# Does squeezing sodium raise or lower its Pauli susceptibility?

**Question.** I treat the conduction electrons of sodium as a uniform gas. Compression raises the density of states per volume, which should raise the spin susceptibility. It also weakens exchange relative to the kinetic energy, which should lower it. Which effect wins? And what happens if I warm the metal, change the correlation energy, or apply a strong field?

**Answer.** In the model below, compression raises the susceptibility per volume and lowers it per electron. Correlation decides the first of these signs.

### From spin stiffness to susceptibility

Take a uniform gas at zero temperature on a neutralising background, with the free-electron mass, and couple the field to the spin moments $\mu_B$ alone. Energies are per electron in hartree, and lengths are in bohr. The density is $n=3/(4\pi r_s^3)$ and the Fermi wave number is $k_F=1/(\alpha r_s)$, with $\alpha=(4/9\pi)^{1/3}$.

Let $\zeta=(n_+-n_-)/n$, where $n_+$ counts moments along the field, and let $\phi_p=[(1+\zeta)^p+(1-\zeta)^p]/2$. The kinetic, exchange and correlation energies add to

$$e(\zeta)=\frac{3k_F^2}{10}\phi_{5/3}-\frac{3k_F}{4\pi}\phi_{4/3}+e_c(\zeta).$$

Interpolate between the unpolarised and fully polarised correlation energies, $e_{c0}$ and $e_{c1}$, by

$$e_c=e_{c0}+a_c\frac{f(\zeta)}{f''(0)}(1-\zeta^4)+(e_{c1}-e_{c0})f(\zeta)\zeta^4,$$

$$f(\zeta)=\frac{(1+\zeta)^{4/3}+(1-\zeta)^{4/3}-2}{2^{4/3}-2}.$$

Here $f(0)=0$, $f(1)=1$ and $f''(0)=4/[9(2^{1/3}-1)]$ = 1.7099. The terms containing $f\zeta^4$ start at $\zeta^6$, so $e_c''(0)=a_c$, the correlation spin stiffness. The total stiffness is

$$K=e''(0)=\frac{k_F^2}{3}-\frac{k_F}{3\pi}+a_c.$$

For $K>0$, minimising $e-\mu_BB\zeta$ near $\zeta=0$ gives $\zeta=\mu_BB/K$ in a weak field. The magnetisation is $M=n\mu_B\zeta$, so in SI units $\chi=\mu_0M/B=\mu_0n\mu_B^2/K$. The free-gas value $\chi_0$ follows from the first term of $K$, and therefore

$$D\equiv\frac{\chi_0}{\chi}=1-X+C,\qquad X=\frac{\alpha r_s}{\pi},\qquad C=3(\alpha r_s)^2a_c.$$

The ring-diagram sum gives $a_c\to-\ln r_s/(6\pi^2)$ as $r_s\to0$. For finite $r_s$ I assume a positive form with this limit,

$$a_c=\frac{1}{6\pi^2}\ln\left(1+\frac{b}{r_s}\right).$$

With an assumed $b$ = 10, and an assumed $r_s$ = 4 to stand in for sodium, all results below are the model's. They start from $a_c$ = 0.0212 hartree, $X$ = 0.663, $C$ = 0.276 and $D$ = 0.612. Thus $\chi_0$ = 8.13 × 10⁻⁶ is enhanced by a factor of 1.63 to $\chi$ = 1.33 × 10⁻⁵.

### Signs by reasoning

**Compression.** The free value scales as $\chi_0\propto n/k_F^2\propto1/r_s$. The enhancement $1/D$ has the logarithmic slope

$$\gamma=-\frac{d\ln D}{d\ln r_s}=\frac{X-(2-\eta)C}{D},\qquad \eta=-\frac{d\ln a_c}{d\ln r_s}=\frac{b}{(b+r_s)\ln(1+b/r_s)}.$$

The susceptibilities per volume and per electron then respond as

$$\frac{d\ln\chi}{d\ln r_s}=\gamma-1,\qquad \frac{d\ln(\chi/n)}{d\ln r_s}=\gamma+2.$$

Your density-of-states argument wins if $\gamma<1$. With exchange alone, $\gamma=X/(1-X)$ = 1.97, and compression would lower $\chi$. But compression also shrinks the correlation term $C$, which opposes polarisation, and including it gives $\gamma$ = 0.440. Compression therefore raises $\chi$ and lowers $\chi/n$.

**Warming.** Keep the zero-temperature energy function and let temperature act through the density. Then $\delta\ln r_s=\lambda\,\Delta T$, where I hold the linear expansion coefficient of sodium constant at $\lambda$ = 71 ppm/K (compiled room-temperature value, Wikipedia). Expansion reverses the signs of compression: $\chi$ falls and $\chi/n$ rises.

**Changing the correlation energy.** A larger $a_c$ makes polarisation cost more, so $\chi$ falls: to first order $\delta\chi/\chi=-(C/D)\,\delta a_c/a_c$. Changing $e_{c1}$ at fixed $a_c$ leaves $\chi$ unchanged, because $e_{c1}$ first enters at $\zeta^6$.

### Sizes by calculation

The linear estimates use these slopes, with $\delta\ln r_s=\frac{1}{3}\,\delta V/V$ for a volume change. The recomputed values evaluate $\chi\propto1/(r_sD)$ before and after the change.

| Change | Linear estimate for $\chi$ | Recomputed $\chi$ | Recomputed $\chi/n$ |
|---|---|---|---|
| Volume reduced by 10% | +1.87% | +2.01% | -8.19% |
| The same, in a gas with $a_c=0$ | -3.24% | -3.02% | -12.72% |
| Expansion on warming by 20 K | -0.080% | -0.079% | +0.347% |
| $a_c$ raised by 10% | -4.50% | -4.31% | -4.31% |

Halving $b$ gives $\gamma$ = 0.83, and doubling it gives 0.080. Both lie between 0 and 1, so the signs for compression and warming survive either change.

The plot below shows $\chi$ against $r_s$, so that compression moves to the left, for the model with $b$ = 10, for $b$ halved and doubled, for exchange alone and for the free gas. With exchange alone, $\chi$ has a minimum at $X=1/2$, or $r_s$ = 3.01, and the assumed $r_s$ = 4 lies beyond it, where squeezing lowers $\chi$. All three curves with correlation instead rise to the left at that density, though only slightly when $b$ is halved.

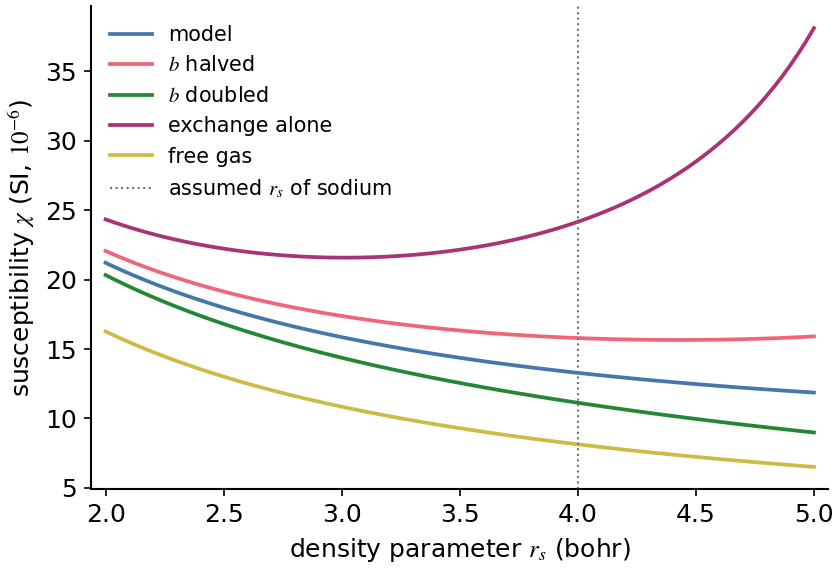

### A strong field

At fixed density, equilibrium requires $e'(\zeta)=\mu_BB$. The differential susceptibility is then $\chi_d=\mu_0\,dM/dB=\mu_0n\mu_B^2/e''(\zeta)$.

At $\zeta=0$ the ratio of fourth to second derivative is $4/9$ for $\phi_{5/3}$ and $10/9$ for both $\phi_{4/3}$ and $f$. Polarisation thus stiffens the kinetic part, while for $D<1$ it softens the sum of exchange and correlation:

$$e^{(4)}(0)=\frac{k_F^2}{3}\left[\frac49+\frac{10}{9}(D-1)\right],\qquad \frac{\chi_d}{\chi}-1=-\frac{5D-3}{9D}\,\zeta^2+O(\zeta^4).$$

To this order the field lowers $\chi_d$ if $D>3/5$, which the model satisfies. At 10 T the polarisation is $\zeta$ = 4.53 × 10⁻⁴ and the relative change is −2.3 × 10⁻⁹. This sign depends on the assumed stiffness: lowering $a_c$ by 10% gives $D$ = 0.585, below $3/5$, and the field then raises $\chi_d$.